# Debye-Waller damping of a nearly-free-electron gap in hot lead

Dear colleague,

For your lead contact bump at 590 K, the gap that a pseudopotential opens at a zone face shrinks because thermal motion blurs the ions. With the lattice constant held fixed, and at temperatures $T$ well above the Debye temperature $\Theta_D$, the result is

$$
E_g(T)=2|V_G|\,e^{-G^2\langle u_x^2\rangle/2},\qquad
\frac{d\ln E_g}{dT}=-\beta,\qquad
\beta=\frac{3\hbar^2G^2}{2Mk\Theta_D^2}.
$$

Here $M$ is the ion mass, $k$ is Boltzmann's constant, $G$ is the length of the reciprocal-lattice vector $\mathbf G$ that opens the gap, and $u_x$ is the displacement of an ion along $\mathbf G$. I derive this twice. The first route counts phonons and averages the potential. The second freezes the ions, finds the gap, and follows its classical average as the crystal warms.

## The common model

Take a cubic crystal with one ion per cell, $N$ ions in a periodic box, and cell volume $\Omega_c$. Ion $l$ sits at $\mathbf R_l+\mathbf u_l$ and carries a rigid, local, even pseudopotential $v(\mathbf r)$. The electron feels

$$
V(\mathbf r)=\sum_l v(\mathbf r-\mathbf R_l-\mathbf u_l).
$$

I define Fourier coefficients by

$$
V_G=\frac1{\Omega_c}\int v(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r .
$$

They are real because $v$ is even. Since $e^{-i\mathbf G\cdot\mathbf R_l}=1$, the coefficient of the displaced crystal is

$$
V_G[u]=V_G\,\frac1N\sum_l e^{-iGu_l},
$$

where $u_l$ without further index means the component of $\mathbf u_l$ along $\mathbf G$. The coefficient at $\mathbf G=0$ does not depend on the displacements.

The ions move harmonically. With real, orthonormal mode vectors, whose component on ion $l$ along $\mathbf G$ is $e_{ls}$,

$$
u_l=\frac1{\sqrt M}\sum_s e_{ls}Q_s,\qquad
\text{potential energy}=\frac12\sum_s\omega_s^2Q_s^2 .
$$

The three uniform translations are left out: the crystal's centre is held fixed. Sums over modes are taken for large $N$.

The electron is described by two plane waves, with wavevectors $+\mathbf G/2$ and $-\mathbf G/2$. They have the same kinetic energy, so the potential decides their splitting. I write $E_0=2|V_G|$ for the gap of the static lattice.

## First route: count phonons, average the potential, then find the gap

**Step 1: one mode.** Write each normal coordinate with ladder operators,

$$
Q_s=\sqrt{\frac{\hbar}{2\omega_s}}\,(a_s+a_s^\dagger),\qquad
Gu_l=\sum_s\alpha_s(a_s+a_s^\dagger),\qquad
\alpha_s=Ge_{ls}\sqrt{\frac{\hbar}{2M\omega_s}} .
$$

Drop the mode index for a moment. Because $[a,a^\dagger]=1$ is a number, the Baker-Campbell-Hausdorff formula gives

$$
e^{-i\alpha(a+a^\dagger)}=e^{-\alpha^2/2}\,e^{-i\alpha a^\dagger}e^{-i\alpha a}.
$$

Take the diagonal element in the state with $n$ phonons. The right-hand exponential removes $m$ phonons and the left-hand one restores them:

$$
\langle n|e^{-i\alpha(a+a^\dagger)}|n\rangle
=e^{-\alpha^2/2}\sum_{m=0}^{n}\binom nm\frac{(-\alpha^2)^m}{m!}.
$$

**Step 2: thermal weights.** The probability of $n$ phonons is $(1-z)z^n$ with $z=e^{-\hbar\omega/kT}$, and the mean number is $\bar n=z/(1-z)$. The binomial series gives

$$
(1-z)\sum_{n\ge m}\binom nm z^n=\left(\frac{z}{1-z}\right)^m=\bar n^{\,m}.
$$

The remaining sum over $m$ is an exponential series, so

$$
\langle e^{-i\alpha(a+a^\dagger)}\rangle
=e^{-\alpha^2/2}\sum_{m=0}^{\infty}\frac{(-\alpha^2\bar n)^m}{m!}
=e^{-\alpha^2(\bar n+1/2)} .
$$

**Step 3: all modes.** Operators of different modes commute, and the harmonic thermal state is a product over modes. The averages multiply and the exponents add:

$$
\langle e^{-iGu_l}\rangle
=\exp\Big[-\sum_s\alpha_s^2\big(\bar n_s+\tfrac12\big)\Big]
=e^{-G^2\langle u_x^2\rangle/2},
$$

$$
\langle u_x^2\rangle=\sum_s\frac{\hbar e_{ls}^2}{2M\omega_s}(2\bar n_s+1).
$$

The second line is the thermal mean of $u_l^2$, computed from the same ladder operators. Translation symmetry makes it equal for all ions.

**Step 4: the gap.** Replace the potential by its thermal average. In the basis of the two plane waves, measured from their common diagonal energy, the Hamiltonian is

$$
\begin{pmatrix}0&V_Ge^{-G^2\langle u_x^2\rangle/2}\\
V_Ge^{-G^2\langle u_x^2\rangle/2}&0\end{pmatrix}.
$$

Its eigenvalues are plus and minus the off-diagonal element. Their separation is

$$
E_g(T)=E_0\,e^{-G^2\langle u_x^2\rangle/2}.
$$

**Step 5: the Debye spectrum.** For any function $f(\omega)$, the sum $\sum_s e_{ls}^2f(\omega_s)$ is the same for every ion by translation symmetry and for every direction by cubic symmetry. It therefore equals the average of $f$ over all $3N$ modes. The Debye model distributes the modes with normalised density $3\omega^2/\omega_D^3$ up to $\omega_D=k\Theta_D/\hbar$. Since $2\bar n+1=\coth(\hbar\omega/2kT)$, the substitution $\omega=\omega_Dy$ gives

$$
\langle u_x^2\rangle=\frac{3\hbar^2}{2Mk\Theta_D}
\int_0^1 y\coth\!\left(\frac{y\Theta_D}{2T}\right)dy .
$$

For $T>\Theta_D$ insert $\coth x=1/x+x/3-\dots$ and integrate term by term:

$$
\langle u_x^2\rangle=\frac{3\hbar^2T}{Mk\Theta_D^2}
\left[1+\frac{\Theta_D^2}{36T^2}+O\!\left(\frac{\Theta_D^4}{T^4}\right)\right].
$$

Multiply by $-G^2/2$ and differentiate:

$$
\frac{d\ln E_g}{dT}=-\frac{3\hbar^2G^2}{2Mk\Theta_D^2}
\left[1-\frac{\Theta_D^2}{36T^2}+O\!\left(\frac{\Theta_D^4}{T^4}\right)\right].
$$

The leading term is $-\beta$, which completes the first derivation.

## Second route: freeze the ions, find the gap, then warm the crystal

This route uses no phonon numbers and no averaged potential. It yields the logarithmic slope directly, as a differential equation.

**Step 1: the gap of a frozen configuration.** Combine the two plane waves into a cosine and a sine standing wave. To first order in the potential, their energies in a given configuration differ by twice the real part of $V_G[u]$. With the sign chosen so that the static gap is positive,

$$
g(u)=\frac{E_0}{N}\sum_l\cos(Gu_l).
$$

The element that mixes the two standing waves is proportional to $\sum_l\sin(Gu_l)$. It enters their energies at second order and is dropped here.

**Step 2: how a classical average changes with temperature.** Classical ions have the configurational weight

$$
P\propto\exp\Big(-\sum_s\frac{\omega_s^2Q_s^2}{2kT}\Big).
$$

Set $Q_s=\sqrt T\,q_s$. The weight of the $q_s$ is independent of temperature, so $T$ enters the average of $g$ through its argument:

$$
\frac{d\langle g\rangle}{dT}=\frac1{2T}\sum_s\Big\langle Q_s\frac{\partial g}{\partial Q_s}\Big\rangle .
$$

Next, $\partial P/\partial Q_s=-(\omega_s^2Q_s/kT)P$. For a bounded smooth function $h$, integration by parts gives

$$
\omega_s^2\langle Q_sh\rangle=kT\Big\langle\frac{\partial h}{\partial Q_s}\Big\rangle .
$$

Apply this with $h=\partial g/\partial Q_s$. The temperature cancels:

$$
\frac{d\langle g\rangle}{dT}=\frac k2\sum_s\frac1{\omega_s^2}
\Big\langle\frac{\partial^2g}{\partial Q_s^2}\Big\rangle .
$$

In words, warming the crystal samples the curvature of the gap along each mode, with more weight for soft modes.

**Step 3: the cosine reproduces itself.** Two derivatives of the cosine return it with a minus sign:

$$
\frac{\partial^2}{\partial Q_s^2}\cos(Gu_l)=-\frac{G^2e_{ls}^2}{M}\cos(Gu_l).
$$

Define

$$
\lambda=\sum_s\frac{e_{ls}^2}{M\omega_s^2}.
$$

By translation symmetry $\lambda$ is the same for each ion, so it can be taken out of the sum over ions. With $E_g=\langle g\rangle$,

$$
\frac{dE_g}{dT}=-\frac{kG^2\lambda}{2}\,E_g .
$$

At $T=0$ the classical ions sit at their sites and $E_g=E_0$. The solution is

$$
E_g=E_0\,e^{-kG^2\lambda T/2}.
$$

The same theorem applied to $u_l^2$ gives $\langle u_x^2\rangle=kT\lambda$: its derivative with respect to temperature is $k\lambda$, and it vanishes at $T=0$. The solution is therefore the Debye-Waller factor again.

**Step 4: what $\lambda$ means.** Push one ion along $\mathbf G$ with a constant force $F$. Minimising $\frac12\sum_s\omega_s^2Q_s^2-Fu_l$ gives

$$
Q_s=\frac{Fe_{ls}}{\sqrt M\,\omega_s^2},\qquad u_l=F\lambda .
$$

So $\lambda$ is the static compliance of one ion in its lattice.

**Step 5: the compliance of a Debye solid.** Let all three polarisations have $\omega=cq$, with one velocity $c$, and let the $N$ wavevectors fill a sphere of radius $q_D$. The force on one ion has the amplitude $F/N$ in each plane wave, and each wave responds with displacement amplitude $(F/N)/(Mc^2q^2)$. Summing at the pushed ion gives

$$
\lambda=\frac1N\sum_{\mathbf q}\frac1{Mc^2q^2}
=\int_0^{q_D}\frac{3q^2}{q_D^3}\,\frac{dq}{Mc^2q^2}
=\frac3{Mc^2q_D^2}.
$$

Planck's constant enters when the stiffness is expressed through $k\Theta_D=\hbar cq_D$:

$$
\lambda=\frac{3\hbar^2}{Mk^2\Theta_D^2},\qquad
\frac{d\ln E_g}{dT}=-\frac{kG^2\lambda}{2}=-\frac{3\hbar^2G^2}{2Mk\Theta_D^2}.
$$

This is the first route's leading term. It also shows that $\beta$ does not change under isotope substitution at fixed force constants: $\lambda$ is a static compliance, so the product $M\Theta_D^2$ stays fixed.

## Numbers for your bump

I take the compiled Debye temperature of lead, 105 K (listed by Wikipedia, temperature not stated), and an ion mass of 207.2 amu. For the fcc lattice constant I use an assumed, round value of 0.5 nm, so the numbers below belong to this model. The gap in question is at the centre of a hexagonal zone face, where $\mathbf G$ is of type (111) and $G=2\pi\sqrt3/a$, or 21.8 nm⁻¹.

The slope parameter $\beta$ is then 1.51 × 10⁻⁴ K⁻¹. The stiffness $1/\lambda$ felt by one pushed ion is 21.7 N/m. In the table, "full" uses the Debye integral of the first route, and "classical" uses $e^{-\beta T}$.

| $T$ (K) | rms $u_x$ (nm) | $E_g/E_0$, full | $E_g/E_0$, classical |
|---|---|---|---|
| 300 | 0.0138 | 0.95559 | 0.95574 |
| 450 | 0.0169 | 0.93425 | 0.93435 |
| 590 | 0.0194 | 0.91475 | 0.91482 |

At 590 K the full slope differs from $-\beta$ by less than one part in a thousand. For an assumed static gap $E_0$ of 1 eV, the gap there is 0.915 eV and changes by −0.138 meV/K.

Two consequences help when you fit data to this model. First, compare two temperatures $T_1<T_2$, both above $\Theta_D$. Through the first quantum correction,

$$
\ln\frac{E_g(T_1)}{E_g(T_2)}=\beta(T_2-T_1)
\left[1-\frac{\Theta_D^2}{36T_1T_2}\right].
$$

The static gap cancels, so you can extract $\beta$ without knowing the pseudopotential.

Second, the high-temperature asymptote of $\ln E_g$ against $T$ is a straight line that meets $T=0$ at $\ln E_0$, because the correction to the exponent falls as $1/T$. The gap of the cold crystal lies lower, since zero-point motion remains. At $T=0$ the hyperbolic cotangent is 1, the Debye integral is $1/2$, and

$$
\frac{E_g(0)}{E_0}=\exp\left(-\frac{3\hbar^2G^2}{8Mk\Theta_D}\right)=e^{-\beta\Theta_D/4}.
$$

For the model this ratio is 0.99605. The extrapolated intercept therefore gives you the static gap, and the cold gap gives you the static gap times this factor.

The plot below shows $\ln(E_g/E_0)$ against $T$ for the lead model, with $\Theta_D$ fixed at 105 K, $M$ at 207.2 amu and $a$ at 0.5 nm. The full curve leaves the zero-point level $-\beta\Theta_D/4$ as the crystal warms and is already close to the classical line at $\Theta_D$. Only the classical line runs on to zero, the static-gap value, at $T=0$.

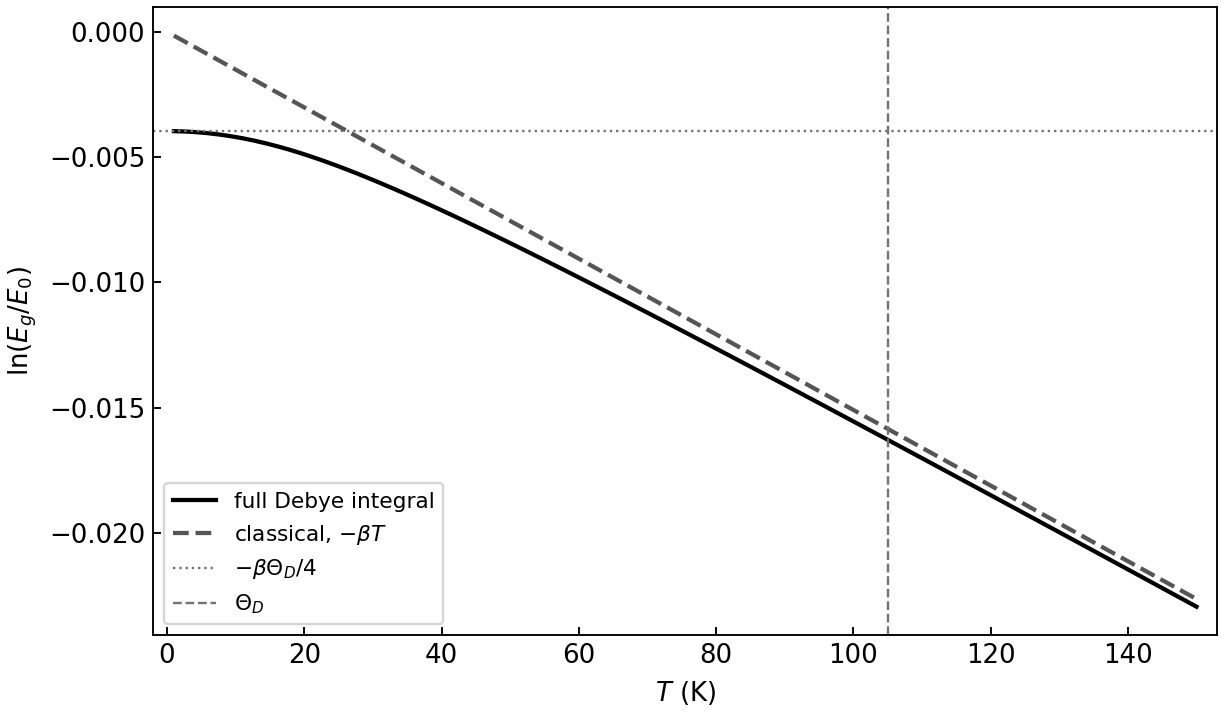

## What each route assumes

**Both routes** assume:

- rigid ions with a local pseudopotential that does not depend on temperature;
- harmonic motion in a solid cubic crystal with one ion per cell;
- a fixed lattice constant and a fixed $\Theta_D$, so that $\beta$ is a slope at constant volume;
- two plane waves for the electron, with no coupling to other waves;
- a Debye spectrum whose $\Theta_D$ may be taken from the compiled value.

**The first route** assumes in addition that the electron responds to the thermally averaged potential. Scattering by the fluctuating remainder, including virtual emission and absorption of phonons, is left out. The ions obey quantum statistics, so the damping factor holds at any temperature within the harmonic model. The condition $T\gg\Theta_D$ enters in the last step, where the slope becomes constant. From the spectrum it needs the Debye density of modes.

**The second route** assumes classical ions from the start, and hence $T\gg\Theta_D$ throughout. The ions stand still while the electron's energies are found, and these energies are taken to first order in the potential of each frozen configuration. The average comes afterwards and acts on the gap itself. From the spectrum it needs the static compliance of one ion, which I evaluated with a single sound velocity. If you have a better value of $\lambda$ for your crystal, $\beta=kG^2\lambda/2$ accepts it without the Debye model.